## Appendix: First-moment theorem for carrier screening of a polar InGaN well

### Problem

A model InGaN quantum well for a green emitter has width $L$ = 3 nm and holds a sheet density $n$ = 10¹³ cm⁻² of electron–hole pairs. The growth coordinate $z$ runs from 0 to $L$ across the well, and all charge densities are uniform in the plane. The following data complete the model.

- The permittivity is uniform, $\varepsilon=\varepsilon_r\varepsilon_0$, with an assumed relative value $\varepsilon_r$ = 10.
- Without carriers the field in the well is uniform, points along $+z$ and has the assumed strength $F_0$ = 0.25 V/nm.
- The field $F_b$ in the barriers next to the well is held fixed while carriers are added. The polarisations of well and barrier are fixed too.
- Electrons and holes are confined to $0\le z\le L$ and are equal in number. With $u=z/L$, their volume densities are $N_e=(n/L)f_e(u)$ and $N_h=(n/L)f_h(u)$, with the assumed shapes

$$f_e(u)=\frac{u^2(1-u)^4}{B(3,5)},\qquad f_h(u)=\frac{u^6(1-u)^2}{B(7,3)},\qquad B(a,b)=\int_0^1 t^{a-1}(1-t)^{b-1}\,dt .$$

The elementary charge $e$ is positive, and the potential drop is $V=\phi(0)-\phi(L)=\int_0^L F\,dz$. Find

1. the relation between $V$, $n$ and the carrier centroids;
2. the value of $V$ at the stated density;
3. the smallest field in the well at that density;
4. the density at which $V$ would vanish, first as a lower bound for any confined profile, then for the stated profile held fixed;
5. the drop that remains at this last density if the centroid separation is instead assumed to be proportional to $V$, with the constant of proportionality taken from part 2.

### Solution

**1. The drop as a first moment.** Let $P_w$ and $P_b$ be the fixed polarisations of well and barrier along $z$, apart from the dielectric response contained in $\varepsilon$. The displacement $D=\varepsilon F+P$ is continuous at the interface $z=0$, and inside the well its derivative is the carrier charge density $\rho=e(N_h-N_e)$. Hence

$$\varepsilon F(z)+P_w=\varepsilon F_b+P_b+\int_0^z\rho(z')\,dz' .$$

Setting $\rho=0$ identifies the field of the empty well,

$$F_0=F_b+\frac{P_b-P_w}{\varepsilon},$$

which does not depend on $n$ because $F_b$ and the polarisations are fixed. With carriers present,

$$F(z)=F_0+\frac1\varepsilon\int_0^z\rho(z')\,dz' .$$

Integration over the well, with the order of the two integrals exchanged, gives

$$V=F_0L+\frac1\varepsilon\int_0^L(L-z')\,\rho(z')\,dz' .$$

The term with $L$ vanishes, since the carriers are neutral as a whole. The remaining term contains the first moment of the charge. Define the centroids and their separation by

$$z_{e,h}=\frac1n\int_0^L z\,N_{e,h}(z)\,dz,\qquad d=z_h-z_e .$$

Then $\int_0^L z\rho\,dz=end$, and

$$\boxed{V=F_0L-\frac{e\,n\,d}{\varepsilon}}$$

Two profiles with the same $n$ and the same $d$ therefore give the same drop, whatever their shapes.

Two thin sheets make the sign visible. Put the electrons at $z=a$ and the holes at $z=b>a$. The field is $F_0$ outside the pair of sheets and $F_0-en/\varepsilon$ between them, so that

$$V=F_0a+\left(F_0-\frac{en}{\varepsilon}\right)(b-a)+F_0(L-b)=F_0L-\frac{en(b-a)}{\varepsilon},$$

in agreement with the theorem for $d=b-a$.

**2. The drop at the stated density.** The centroids follow from ratios of beta functions:

$$\frac{z_e}{L}=\frac{B(4,5)}{B(3,5)}=\frac38,\qquad \frac{z_h}{L}=\frac{B(8,3)}{B(7,3)}=\frac7{10},\qquad \frac dL=\frac{13}{40}.$$

The holes lie on the side towards which $F_0$ points. The separation is

$d$ = (13/40) × 3 nm = 0.975 nm.

The permittivity is $\varepsilon$ = 8.85 × 10⁻¹¹ C V⁻¹ m⁻¹, and the charge per area of one carrier type is $en$ = 0.0160 C m⁻². Their quotient is a field,

$en/\varepsilon$ = 1.81 × 10⁸ V/m = 0.181 V/nm.

The two terms of the theorem are

$F_0L$ = 0.25 V/nm × 3 nm = 0.750 V,

$end/\varepsilon$ = 0.181 V/nm × 0.975 nm = 0.176 V,

and their difference is

**$V$ = 0.750 V − 0.176 V = 0.574 V.**

The carriers remove 23.5 % of the empty-well drop. The potential energy of an electron is higher by 0.574 eV at $z=L$ than at $z=0$.

Replacing the two distributions by sheets on the well faces would set $d=L$. The drop would then be $(F_0-en/\varepsilon)L$ = 0.207 V. This replacement multiplies the screening term by $L/d=40/13$.

**3. The smallest field.** In terms of $u$, the field is

$$F(u)=F_0-\frac{en}{\varepsilon}\,[C_e(u)-C_h(u)],\qquad C_{e,h}(u)=\int_0^u f_{e,h}(t)\,dt .$$

Both cumulative fractions are 0 at $u=0$ and 1 at $u=1$. The field just inside each face therefore remains $F_0$ at every pair density.

Between the faces, $F$ is stationary where $f_e=f_h$. After the common factors are cancelled, this condition reads

$$(1-u)^2=\frac{B(3,5)}{B(7,3)}\,u^4=\frac{12}{5}u^4 .$$

For $0<u<1$ the positive square root applies. With $s=\sqrt{12/5}$ it gives $su^2+u-1=0$, whose positive root is

$$u_m=\frac{\sqrt{1+4s}-1}{2s}.$$

Near $u=0$ the electron density exceeds the hole density, so $F$ first falls. It returns to $F_0$ at $u=1$ and has one interior stationary point, which is therefore its minimum. The numbers are

$u_m$ = 0.543, $\quad z_m=u_mL$ = 1.63 nm,

$C_e(u_m)-C_h(u_m)$ = 0.698,

$F(u_m)$ = 0.25 V/nm − 0.181 V/nm × 0.698 = **0.124 V/nm.**

The field is positive throughout the well at the stated density.

**4. The density for zero drop.** Setting $V=0$ in the theorem gives

$$n_0=\frac{\varepsilon F_0L}{e\,d(n_0)} .$$

The separation in this condition is the one at the density $n_0$ itself. If $d$ changes with density, the condition is an implicit equation.

A bound follows without solving it. Both centroids lie between 0 and $L$, so $d\le L$ and

$$n_0\ge\frac{\varepsilon F_0}{e}.$$

For the model well this bound is

$\varepsilon F_0/e$ = **1.38 × 10¹³ cm⁻².**

The stated density of 10¹³ cm⁻² is below it. No rearrangement of these carriers inside the well can bring the drop to zero.

If the stated profile is held fixed while its density is raised, $d$ stays at 0.975 nm and

$n_0=\varepsilon F_0L/(ed)$ = **4.25 × 10¹³ cm⁻²,**

which is 4.25 times the stated density.

Zero drop does not mean zero field. The field at the faces is still $F_0$, and its integral over the well can vanish only if the field reverses in between. For the fixed profile at $n_0$, the field at $z_m$ is

$F(u_m)$ = 0.25 V/nm − 0.769 V/nm × 0.698 = −0.287 V/nm.

**5. A separation that shrinks with the drop.** The assumed closure is $d=\chi V$ with constant $\chi$. It replaces the fixed profile of part 4 and is matched to the result of part 2:

$\chi$ = 0.975 nm / 0.574 V = 1.70 nm/V.

Inserting $d=\chi V$ into the theorem gives a linear equation for $V$, with the solution

$$V(n)=\frac{F_0L}{1+e\,n\,\chi/\varepsilon}.$$

For $F_0>0$ and $\chi>0$ this is positive at every finite density. The zero found with a fixed profile has disappeared, because the separation that screens the drop vanishes together with the drop.

At $n_0$ = 4.25 × 10¹³ cm⁻² the dimensionless screening term is $en_0\chi/\varepsilon$ = 1.31, so that

$V(n_0)$ = 0.750 V / (1 + 1.31) = **0.325 V,**

$d(n_0)$ = 1.70 nm/V × 0.325 V = 0.552 nm.

The theorem holds for both treatments. They differ in $d(n)$, which electrostatics alone does not supply.

How does the choice of $d(n)$ change the drop as pairs are added? The plot shows $V(n)$ for the fixed profile and for $d=\chi V$, with $L$ = 3 nm, $F_0$ = 0.25 V/nm, $\varepsilon_r$ = 10 and $\chi$ = 1.70 nm/V held fixed. The curves meet at the stated density, where $\chi$ was matched; beyond it the fixed-profile line falls through zero at $n_0$ = 4.25 × 10¹³ cm⁻², while the other curve flattens and stays positive.

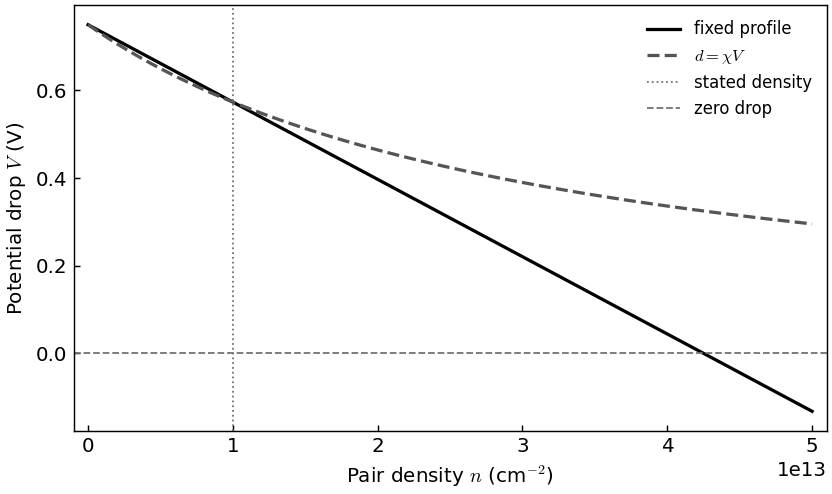

### Results

| Quantity | Value |
|---|---|
| Drop of the empty well | 0.750 V |
| Drop at the stated density | 0.574 V |
| Smallest field at the stated density | 0.124 V/nm |
| Lower bound on the density for zero drop | 1.38 × 10¹³ cm⁻² |
| Density for zero drop, profile fixed | 4.25 × 10¹³ cm⁻² |
| Drop at that density with $d=\chi V$ | 0.325 V |